## Self-consistent source-line bounce and apparent threshold shift

### 1. Premises and conventions

A page is sensed by passing current through many memory strings at once. Each string runs from its own bit line to a source node that all strings share. The following premises define the problem.

1. The source node is joined to ground by one lumped resistance $R>0$. All potentials are measured from ground, and string current is positive when it flows from the bit line to the source node.
2. $M$ strings conduct. The remaining strings of the page carry no current.
3. The state is steady, so no current charges or discharges a capacitance. The whole string current passes through $R$.
4. The selected word line, the other gates, the bit lines and any body contact are held at fixed potentials. The source node is free to move.
5. The stored charge does not change during sensing. The current of a string depends on the selected word-line potential $V_G$ and the threshold voltage $V_T$ of the selected cell through the difference $V_G-V_T$.
6. The current is a smooth function of the terminal potentials. For the main result it is replaced by its first-order expansion about the operating point with the source node at ground.

Let $I(V)$ be the current of a string when the source node is at potential $V$ and all other terminals are at their fixed values. The unperturbed current is $I_0=I(0)>0$. Two conductances at the operating point enter:

$$
g_s=-\left.\frac{\partial I}{\partial V}\right|_{V=0}>0,\qquad
g_m=\left.\frac{\partial I}{\partial V_G}\right|_{V=0}>0. \tag{1}
$$

The minus sign makes $g_s$ positive, because a rise of the source potential lowers the current. Both are conductances of the complete string, including the series effect of its unselected cells.

### 2. Relation between the two conductances

Adding the same constant $c$ to every terminal potential leaves all potential differences, and hence the current, unchanged. Let $V_B$ be the bit-line potential and $V_k$ the potentials of the remaining fixed terminals, namely the unselected word lines, the select gates and any body contact. Then

$$
I(V_G+c,\;V_k+c,\;V_B+c,\;V+c)=I(V_G,\;V_k,\;V_B,\;V).
$$

The right side does not depend on $c$. Differentiating with respect to $c$ and setting $c=0$ and $V=0$ gives

$$
g_m+g_p+g_b-g_s=0,\qquad
g_p=\sum_k\frac{\partial I}{\partial V_k},\qquad
g_b=\frac{\partial I}{\partial V_B},
$$

and therefore

$$
g_s=g_m+g_p+g_b. \tag{2}
$$

To first order, a rise of the source node thus changes the current as an equal lowering of the selected word line, the other fixed terminals and the bit line would. If $g_p$ and $g_b$ are non-negative, then $g_s\ge g_m$.

### 3. Source potential in linear response

It costs no extra work to begin with unequal strings. Let string $j$ have unperturbed current $I_{0j}$ and source conductance $g_{sj}$. To first order its current at source potential $V_S$ is

$$
I_j=I_{0j}-g_{sj}V_S. \tag{3}
$$

Current conservation at the source node and Ohm's law for the shared resistance give

$$
V_S=R\sum_{j=1}^{M}I_j. \tag{4}
$$

Equations (3) and (4) must hold together: the currents set the source potential, and the source potential sets the currents. Inserting (3) into (4),

$$
V_S=R\sum_j I_{0j}-V_S\,R\sum_j g_{sj}.
$$

Collecting the terms in $V_S$ on the left,

$$
V_S\left(1+R\sum_j g_{sj}\right)=R\sum_j I_{0j}.
$$

The bracket is larger than one, since $R$ and all $g_{sj}$ are positive. Division by it is allowed and gives a single solution,

$$
V_S=\frac{R\sum_j I_{0j}}{1+R\sum_j g_{sj}}. \tag{5}
$$

For $M$ identical strings the sums are $MI_0$ and $Mg_s$. With the dimensionless feedback strength

$$
b=MRg_s, \tag{6}
$$

the source-line bounce is

$$
\boxed{V_S=\frac{MRI_0}{1+MRg_s}=\frac{MRI_0}{1+b}} \tag{7}
$$

The numerator $V_0=MRI_0$ is the voltage that the unperturbed currents would produce across $R$. The denominator expresses negative feedback: a higher source potential reduces the currents that create it.

The current that remains in each string follows from (3) and (7):

$$
I=I_0-g_s\frac{MRI_0}{1+b}
=I_0\left(1-\frac{b}{1+b}\right)
=\frac{I_0}{1+b}. \tag{8}
$$

Multiplying (8) by $MR$ returns (7), so the pair satisfies both the string equation and the node equation. The fraction of the current lost is $b/(1+b)$.

### 4. Apparent threshold shift

A sense circuit that registers the current of one string cannot tell from this current alone whether it was lowered by a raised source node or by a higher cell threshold. The apparent threshold rise $\delta$ is therefore defined as follows: it is the increase of $V_T$ that, with the source node at ground and the same gate voltage, would produce the same current as the actual source potential $V_S$ does.

By premise 5, raising $V_T$ by $\delta$ is equivalent to lowering $V_G$ by $\delta$. To first order the current with a grounded source is then

$$
I=I_0-g_m\delta. \tag{9}
$$

The actual current is $I_0-g_sV_S$. Equating the two expressions,

$$
I_0-g_m\delta=I_0-g_sV_S,
$$

and hence

$$
\boxed{\delta=\frac{g_s}{g_m}V_S
=\frac{g_s}{g_m}\,\frac{MRI_0}{1+MRg_s}} \tag{10}
$$

Using (2), the ratio in front of $V_S$ can be resolved into its parts:

$$
\delta=V_S\left(1+\frac{g_p+g_b}{g_m}\right). \tag{11}
$$

The first term is the loss of voltage between the selected gate and the source node. The second is the effect of the equal loss of voltage between the other fixed terminals and the source node, expressed as a voltage on the selected gate. For non-negative $g_p$ and $g_b$, the apparent threshold rise is at least as large as the source-line bounce.

Since $MRI_0g_s=bI_0$, equation (10) can also be written

$$
\delta=\frac{I_0}{g_m}\,\frac{b}{1+b}. \tag{12}
$$

Because $b/(1+b)<1$, the linear model gives $\delta<I_0/g_m$ for every $M$.

### 5. Gate correction on a shared word line

The shift $\delta$ must be distinguished from the word-line increase $u$ that restores the current $I_0$ in all $M$ strings. The selected cells share the word line, so a higher gate voltage raises all their currents and, with them, the source potential. Let $V_S'$ be the source potential after the correction. The two conditions are

$$
I_0+g_mu-g_sV_S'=I_0,\qquad V_S'=MRI_0.
$$

The first demands the restored current, and the second is the node equation at that current. Their solution is

$$
u=\frac{g_s}{g_m}MRI_0=(1+b)\,\delta. \tag{13}
$$

The factor $1+b$ arises because the restored currents remove the relief that feedback gave in (7). Thus $\delta$ describes the current loss at a fixed gate voltage, while $u$ describes its compensation through the common gate.

### 6. Dependence on the data pattern

The number of conducting strings depends on the stored data and on the read level. Suppose that a cell is verified while $M_1$ strings conduct and is later read while $M_2$ strings conduct, with the same $I_0$, $g_s$ and $g_m$. Equation (10) gives the change of its apparent threshold:

$$
\delta_2-\delta_1
=\frac{g_sRI_0}{g_m}
\left(\frac{M_2}{1+M_2Rg_s}-\frac{M_1}{1+M_1Rg_s}\right).
$$

Over the common denominator, the numerator is $M_2(1+M_1Rg_s)-M_1(1+M_2Rg_s)=M_2-M_1$, since the products $M_1M_2Rg_s$ cancel. Therefore

$$
\delta_2-\delta_1=\frac{g_s}{g_m}\,
\frac{RI_0\,(M_2-M_1)}{(1+M_1Rg_s)(1+M_2Rg_s)}. \tag{14}
$$

If fewer strings conduct at read than at verify, the apparent threshold falls; if more conduct, it rises. For $M_1=M_2$ the shift is the same in both operations and cancels from their comparison.

### 7. Error bound for the source potential

The linear step can be checked against a curved characteristic $I(V)$ of identical strings. Let $I$ be twice continuously differentiable on $0\le V\le V_0$, with $|I''(V)|\le K$ there and $KV_0<g_s$. Integrating $I''$ from zero gives

$$
I'(V)\le -g_s+KV_0<0,
$$

so the current falls strictly with $V$ on this interval. Define $h(V)=V-MRI(V)$, whose zeros are the self-consistent source potentials. At the ends of the interval,

$$
h(0)=-V_0<0,\qquad h(V_0)=MR\,[I_0-I(V_0)]>0.
$$

Since $h'(V)=1-MRI'(V)>0$, there is one zero $V_*$ in the interval. Taylor's theorem with remainder supplies a point $\xi$ between zero and $V_*$ for which

$$
I(V_*)=I_0-g_sV_*+\tfrac12I''(\xi)V_*^2.
$$

Inserting this into $V_*=MRI(V_*)$ and subtracting $(1+b)V_S=MRI_0$ yields

$$
V_*-V_S=\frac{MR\,I''(\xi)\,V_*^2}{2(1+b)}. \tag{15}
$$

With $V_*<V_0$ and the bound on the curvature,

$$
|V_*-V_S|\le\frac{MRK V_0^2}{2(1+b)}. \tag{16}
$$

This bound applies to the source potential. The shift $\delta$ in (10) remains the first-order value, referred to the gate with the slope $g_m$ at the operating point.

### 8. Numerical illustration

Consider a page of 16 KB, with 1 KB equal to 1024 bytes and 8 bits per byte. One string is sensed per page bit, and spare columns are left out. The page then has 131072 strings. Half of them conduct, so $M$ = 65536, each with an unperturbed current $I_0$ = 100 nA.

The remaining parameters are assumed values of a model array:

- shared source resistance $R$ = 5 Ω;
- selected-gate transconductance $g_m$ = 200 nA/V;
- combined conductance of the other fixed terminals $g_p$ = 60 nA/V;
- bit-line conductance $g_b$ = 40 nA/V;
- curvature bound $K$ = 500 nA/V².

Equation (2) gives $g_s$ = 300 nA/V. The unperturbed currents add up to 6.55 mA and would produce $V_0$ = 32.8 mV across the shared resistance. The feedback strength is $b$ = 0.0983. Equation (7) then gives the self-consistent bounce

$V_S$ = 29.8 mV.

The current of each conducting string falls to 91.0 nA, a loss of 8.95 percent. With $g_s/g_m$ = 1.50, equation (10) gives the apparent threshold rise

$\delta$ = 44.8 mV.

Restoring 100 nA in all conducting strings through the shared word line would require the larger gate increase $u$ = 49.2 mV from (13).

Compared with the apparent threshold rise $\delta$, the gate increase $u$ grows faster as more strings of the page conduct; the figure shows both, together with the bounce $V_S$, for fixed $R$ = 5 Ω, $I_0$ = 100 nA and the conductances above. The line for $u$ is straight, while feedback bends $\delta$ and $V_S$ downward. If the whole page conducts, $u$ reaches 98.3 mV and $\delta$ only 82.2 mV.

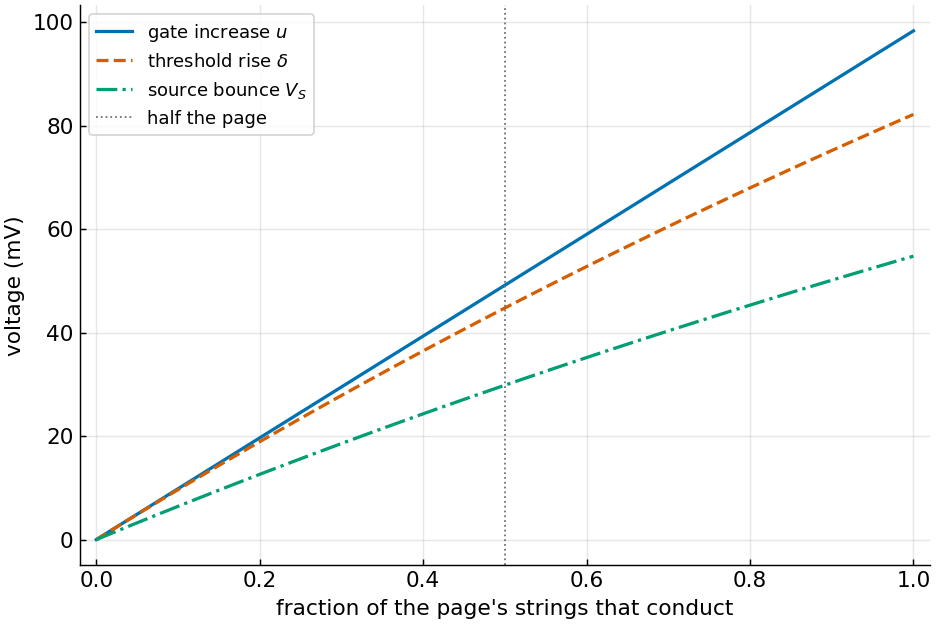

The condition $KV_0<g_s$ is met, and (16) limits the error of $V_S$ from the curvature of the string characteristic to 0.0801 mV. These voltages are results of the model array with the assumed parameters.